Dear Clara,

You asked how large the noise margin of your inverter is when its transfer curve is replaced by three straight pieces. Write $V$ for the supply voltage $V_{DD}>0$. The premises are these: the static output $f(x)$ is a continuous function of the input $x$; it equals $V$ for low inputs and $0$ for high inputs; one straight segment of slope $-A$, with $A>1$, joins the two levels; and this segment passes through the point $(V/2,V/2)$. The flat pieces continue to inputs below $0$ and above $V$. I shall show that two definitions of the noise margin, one by corners and one by squares, give the same value.

\textbf{The corners.} The slope and the central point fix the sloping segment:
\begin{equation}
f(x)=\frac V2-A\left(x-\frac V2\right).
\label{eq:segment}
\end{equation}
Let $V_L$ be the input at which this segment reaches $V$, and $V_H$ the input at which it reaches $0$. Setting the right side of \eqref{eq:segment} equal to $V$ and to $0$ in turn gives
\begin{equation}
V_L=\frac V2\left(1-\frac1A\right),\qquad
V_H=\frac V2\left(1+\frac1A\right).
\label{eq:corners}
\end{equation}
Because $A>1$, we have $0<V_L<V_H<V$. The sum of the two corner voltages is
\begin{equation}
V_L+V_H=V.
\label{eq:sum}
\end{equation}
With $V_H$ from \eqref{eq:corners}, the segment \eqref{eq:segment} becomes $A(V_H-x)$. The whole curve is this line, clipped at the two supply rails:
\begin{equation}
f(x)=\min\bigl\{V,\ \max[\,0,\ A(V_H-x)\,]\bigr\}.
\label{eq:clip}
\end{equation}

\textbf{The corner-defined margins.} The convention takes the input limits $V_{IL}$ and $V_{IH}$ where the slope of the curve passes through $-1$. Here the slope jumps from $0$ to $-A<-1$ at $V_L$, and back to $0$ at $V_H$, so $V_{IL}=V_L$ and $V_{IH}=V_H$. The output levels are $V_{OH}=f(V_{IL})=V$ and $V_{OL}=f(V_{IH})=0$. The low and high margins are therefore
\begin{align}
NM_L&=V_{IL}-V_{OL}=V_L,\\
NM_H&=V_{OH}-V_{IH}=V-V_H=V_L,
\end{align}
where the last equality uses \eqref{eq:sum}. Both equal $(V/2)(1-1/A)$.

\textbf{The square margin.} Connect two identical inverters in a loop. The first gives $y=f(x)$ and the second gives $x=f(y)$. Drawn in one $(x,y)$ plane, the two curves are mirror images in the line $y=x$ and enclose two lobes. The upper lobe is the set of points with
\begin{equation}
0\le x\le y\le V,\qquad y\le f(x),\qquad x\ge f(y).
\label{eq:lobe}
\end{equation}
Exchanging $x$ and $y$ turns it into the lower lobe, so both lobes hold equally large squares. The square margin $NM_S$ is defined as the side of the largest square, with sides parallel to the axes, that fits in a lobe.

Take a square in the upper lobe with lower left corner $(p,q)$ and side $s>0$. Its lower left and upper right corners must both satisfy \eqref{eq:lobe}, which requires
\begin{equation}
p\ge f(q),\qquad q+s\le f(p+s).
\label{eq:touch}
\end{equation}
The lobe lies between the rails, so $p\ge0$, $p\le V-s<V$ and $q+s>0$. These three facts and \eqref{eq:touch} bound $s$ in three steps.

First, $f(q)\le p<V$, so the upper clip in \eqref{eq:clip} is not active at $q$. Hence $f(q)=\max[0,A(V_H-q)]\ge A(V_H-q)$, and $p\ge f(q)$ yields
\begin{equation}
q\ge V_H-\frac pA.
\label{eq:q}
\end{equation}

Second, $f(p+s)\ge q+s>0$, so the lower clip is not active at $p+s$. Hence $f(p+s)\le A(V_H-p-s)$, and
\begin{equation}
q+s\le A(V_H-p-s).
\label{eq:top}
\end{equation}

Third, collect the terms in $s$ in \eqref{eq:top} and replace $q$ by its lower bound \eqref{eq:q}:
\begin{align}
(A+1)s&\le A(V_H-p)-q\notag\\
&\le A(V_H-p)-V_H+\frac pA\notag\\
&=(A-1)V_H-\frac{(A-1)(A+1)}{A}\,p.
\end{align}
Division by $A+1$, with $V_H=\frac V2\,\frac{A+1}{A}$ from \eqref{eq:corners}, gives
\begin{equation}
s\le V_L-\left(1-\frac1A\right)p\le V_L.
\label{eq:bound}
\end{equation}
The last inequality holds because $p\ge0$ and $A>1$.

The bound is reached. Consider the square $0\le x\le V_L$, $V_H\le y\le V$. Its height is $V-V_H=V_L$ by \eqref{eq:sum}, equal to its width. Each of its points has $x\le V_L<V_H\le y$, as well as $f(x)=V\ge y$ and $f(y)=0\le x$, so the square satisfies \eqref{eq:lobe} throughout. Therefore
\begin{equation}
\boxed{\,NM_L=NM_H=NM_S=\frac{V_{DD}}2\left(1-\frac1A\right)\,}
\label{eq:result}
\end{equation}
For $A\to\infty$ the margin tends to $V_{DD}/2$, and for $A\to1$ it tends to zero.

The two transfer curves cross at the centre, with one lobe to the upper left and the other to the lower right; they are drawn here for $A=4$, with both voltages in units of $V$, and without the vertical pieces of $x=f(y)$ at $x=0$ and $x=V$. The lines $x=V_L$ and $y=V_H$ mark off the largest square at the upper left. Its lower left corner lies on $x=f(y)$, and its upper right corner is the point where $f(x)$ begins to fall.

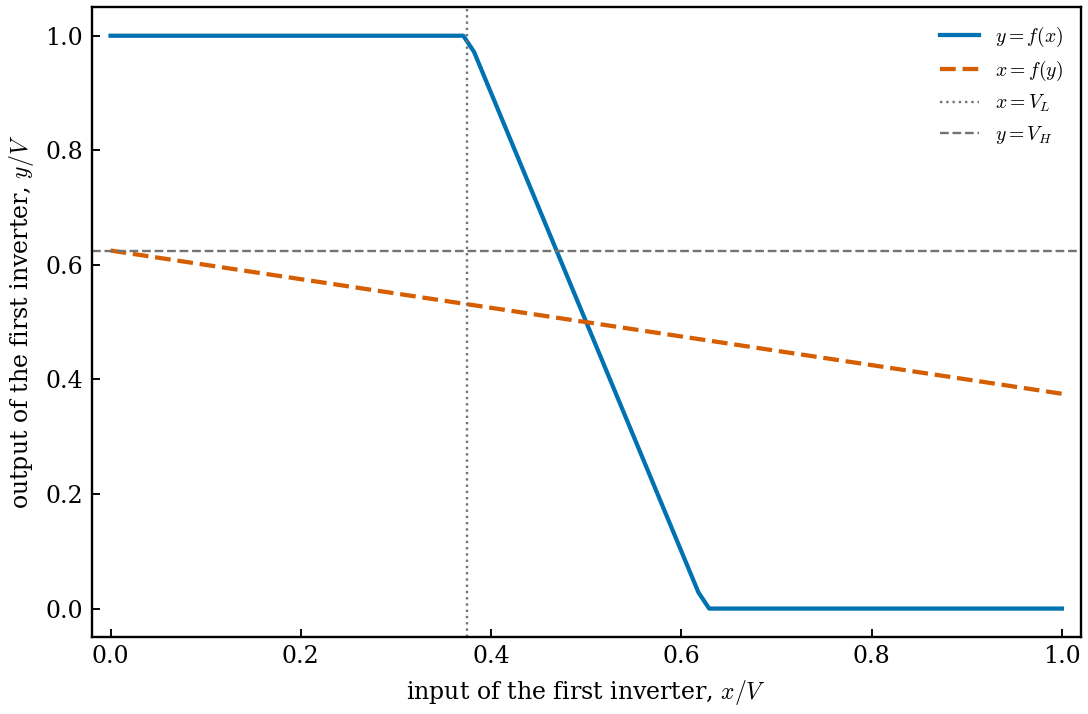

\textbf{What the square means on the bench.} Put a voltage source in series with each input of the loop, of the same size $n>0$ but opposite sign, so as to disturb the state $x=0$, $y=V$. The static equations become
\begin{equation}
y=f(x+n),\qquad x=f(y-n).
\label{eq:noise}
\end{equation}
If $n\le V_L$, the state $(0,V)$ still solves them: $f(n)=V$, and $f(V-n)=0$ because $V-n\ge V-V_L=V_H$.

If $n>V_L$, suppose there were a solution with $x<V$ and $y>0$. Set $p=x$, $q=y-n$ and $s=n$. Then \eqref{eq:touch} holds with equality signs, and $0\le p<V$ and $q+s=y>0$ hold too. The three steps used nothing else, so \eqref{eq:bound} would give $n\le V_L$, a contradiction. Hence $x=V$ or $y=0$. In the first case $y=f(V+n)=0$; in the second $x=f(-n)=V$. Both lead to the opposite state $(V,0)$, which does solve \eqref{eq:noise}. The square margin is thus the largest $n$ at which the loop can keep its original state under this pair of disturbances.

\textbf{Your inverter.} Take $V_{DD}=5$~V and $A=30$ in the three-piece model. From \eqref{eq:corners}, the corners lie at
\begin{equation}
V_L=2.417\ \text{V},\qquad V_H=2.583\ \text{V},
\end{equation}
and the sloping segment spans $V_H-V_L=0.167$~V of input. By \eqref{eq:result}, all three margins are
\begin{equation}
NM_L=NM_H=NM_S=2.417\ \text{V},
\end{equation}
which lies below half the supply by half the width of the sloping segment, 0.0833~V.

Now test the loop on either side of this value. With $n=2.4$~V, the first inverter sees 2.4~V, below $V_L$, and gives $V_{DD}$. The second sees 2.60~V, above $V_H$, and gives $0$, so the state is kept. With $n=2.45$~V, start again from $x=0$ and follow the signal once around. The first inverter now gives 4~V, and the second sees 1.55~V. This is below $V_L$, so its output goes to $V_{DD}$; the first inverter then gives $0$, and the loop has changed state.

With best regards,

Tomas